## Appendix: Limits and scaling of the write error after release from the pinned in-plane state

### Model and convention

A uniaxial perpendicular macrospin $\mathbf m$ has energy $-E_b m_z^2$, anisotropy field $H_k m_z\hat z$ and stability factor $\Delta=E_b/k_BT$ at zero current. The current supplies spins along $\boldsymbol\sigma=(0,\sqrt{1-s_z^2},s_z)$ with $0<s_z\ll1$. An error is a final state with $m_z<0$. The equation of motion is taken in Landau–Lifshitz form,

$$\dot{\mathbf m}=-\gamma'\left[\mathbf m\times\mathbf H+\alpha\,\mathbf m\times(\mathbf m\times\mathbf H)+H_{DL}\,\mathbf m\times(\mathbf m\times\boldsymbol\sigma)\right],$$

plus isotropic thermal noise that the current leaves unchanged. Here $\gamma'=\gamma\mu_0/(1+\alpha^2)$, with $\alpha<1$. In Gilbert form the same equation has a damping-like field $a=H_{DL}/(1+\alpha^2)$ and a field-like term $-\gamma\mu_0\alpha a\,\mathbf m\times\boldsymbol\sigma$. The threshold below belongs to this convention.

Near $\mathbf m=\hat y$, with $u=m_x$ and $w=m_z$, the linear drift is

$$\dot u=-\gamma'(H_kw+H_{DL}u),\qquad \dot w=\gamma'\left[H_{DL}s_z-(H_{DL}-\alpha H_k)w\right].$$

The pinned state is stable for $H_{DL}>\alpha H_k$.

### Error rate

At zero current the equilibrium density near the plane is proportional to $e^{\Delta w^2}$. Zero probability flux then fixes the diffusion coefficient of $w$ as $D=\alpha\gamma'H_k/(2\Delta)$. With

$$r=\frac{H_{DL}}{H_{DL}-\alpha H_k},$$

a pulse much longer than $1/[\gamma'(H_{DL}-\alpha H_k)]$ leaves $w$ Gaussian, with mean $s_zr$ and variance $D/[\gamma'(H_{DL}-\alpha H_k)]=(r-1)/(2\Delta)$.

After an abrupt turn-off, $w$ grows at the rate $\lambda=\alpha\gamma'H_k$. The noise received after release, referred back to the moment of release, has variance $\int_0^\infty 2De^{-2\lambda t}dt=1/(2\Delta)$. The two variances add to $r/(2\Delta)$, so the probability of the wrong sign is

$$P=\tfrac12\,\mathrm{erfc}\sqrt X,\qquad X=s_z^2\,\Delta\,r.$$

### Dimensional analysis

The inputs form four dimensionless groups: $s_z$, $\Delta$, $\alpha$ and $H_{DL}/H_k$. The rate $\gamma'H_k$ sets the time scale and drops out for a long pulse and a long wait. In the linear regime the last two groups enter through $q=\alpha H_k/H_{DL}$, since $r=1/(1-q)$, and all four combine into $X$.

The linear regime requires small means and small fluctuations of both components. The mean of $u$ is $-s_zH_k/(H_{DL}-\alpha H_k)$. With $\eta=H_{DL}/H_k$, the stationary covariance equations give

$$\mathrm{Var}(u)=\frac{\alpha}{2\Delta\eta}\left[1+\frac{1}{(\eta-\alpha)(2\eta-\alpha)}\right].$$

### Regimes and leading corrections

**Tilt and stability.** Expanding the error function gives

| Regime | Error rate |
|---|---|
| $X\ll1$ | $\frac12-\sqrt{X/\pi}\,(1-X/3)$ |
| $X\gg1$ | $\dfrac{e^{-X}}{2\sqrt{\pi X}}\left(1-\dfrac1{2X}\right)$ |

At fixed $\Delta$ and $r$, the crossover $X=1$ lies at $s_z=1/\sqrt{\Delta r}$. At fixed $s_z$ and $r$, it lies at $\Delta=1/(s_z^2r)$. The low-$\Delta$ side also needs $\Delta\gg r$, so that the fluctuations of $w$ stay small.

**Strong drive or weak damping, $q\ll1$.** Here $r=1+q+\dots$, and

$$P=\tfrac12\,\mathrm{erfc}(s_z\sqrt\Delta)-\frac q2\,s_z\sqrt{\frac\Delta\pi}\,e^{-s_z^2\Delta}+O(q^2).$$

The first term is the strong-drive limit, which the error rate approaches from below as the current rises, since $r$ falls towards 1. In this limit the noise of the pinned state vanishes, while the noise after release remains.

**Near threshold.** Let $\delta=H_{DL}/(\alpha H_k)-1\ll1$. Then $r=1+1/\delta$ and

$$\sqrt X=s_z\sqrt{\Delta/\delta}\,\left(1+\delta/2+\dots\right).$$

The mean displacement grows as $1/\delta$ and the noise amplitude as $1/\sqrt\delta$, so the error falls towards threshold. Small $u$ restricts this regime to

$$\frac{s_z}{\alpha}\ll\delta\ll1,\qquad \frac1{2\Delta\alpha^2}\ll\delta.$$

The crossover between the two drive regimes is $q=1/2$, or $H_{DL}=2\alpha H_k$, where $r=2$. There the mean of $u$ has magnitude $s_z/\alpha$, so the linear result reaches this crossover only if $s_z\ll\alpha$.

### Numbers for a model cell

The model cell has a WTe₂ channel and a CoFeB free layer, with given $s_z=$ 0.1 and $\Delta=$ 60. The damping $\alpha=$ 0.02 and the drive $H_{DL}/H_k=$ 1 are assumed, so the results are the model's.

| Quantity | Value |
|---|---|
| $r$ | 1.020 |
| Mean of $w$ at release | 0.102 |
| Mean of $u$ at release | −0.102 |
| Noise amplitude $\sqrt{r/(2\Delta)}$ | 0.0922 |
| $\sqrt{\mathrm{Var}(u)}$ | 0.0159 |
| $X$ | 0.612 |
| Error rate $P$ | 0.134 |
| Strong-drive limit | 0.137 |
| First-order change from the strong-drive limit | −0.00240 |
| Two-term small-$X$ formula | 0.149 |

The cell lies below the crossovers $s_z=$ 0.128 (at its $\Delta$) and $\Delta=$ 98 (at its $s_z$). Its ratio $s_z/\alpha=$ 5 exceeds 1, so the near-threshold regime is outside the linear premise.

For a target error rate of 10⁻⁶, inverting $P$ gives $X=$ 11.3. At the same $s_z$ and $r$ this requires $\Delta=$ 1110.

How does the stability factor needed for the target depend on the tilt $s_z$? The error rate $P$ is plotted against $\Delta$ for three values of $s_z$, with $\alpha=$ 0.02 and $H_{DL}/H_k=$ 1 held fixed. The curve for the largest tilt meets the target at less than half the $\Delta$ that the model cell's tilt requires, while the curve for the smallest tilt stays far above the target over the whole range.

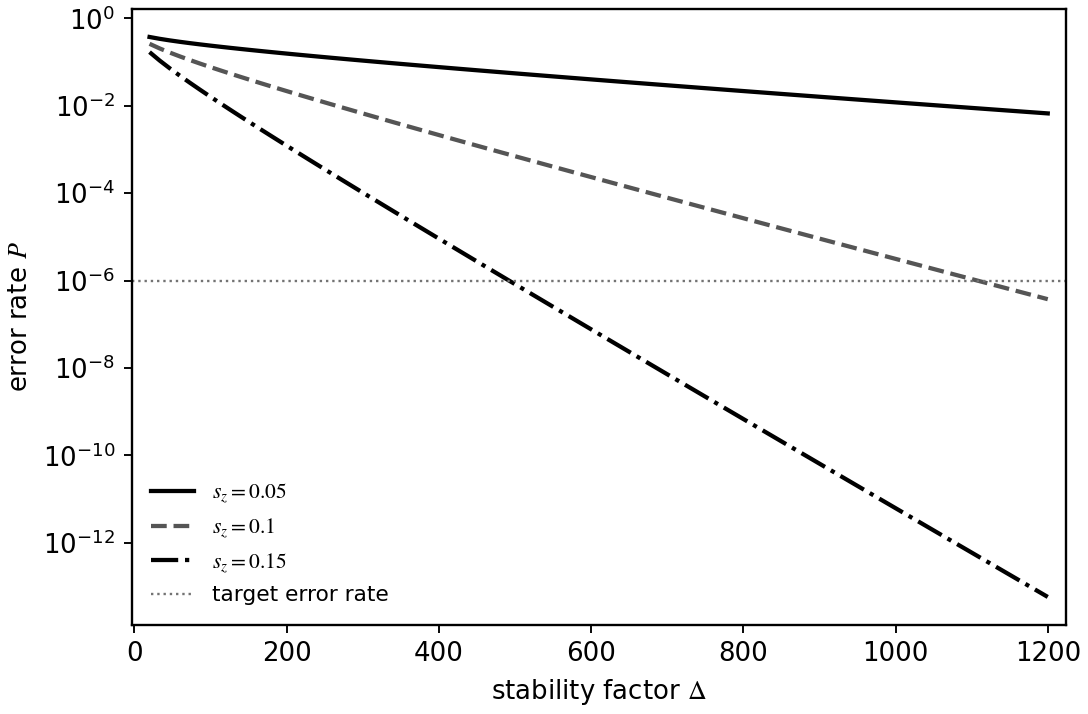

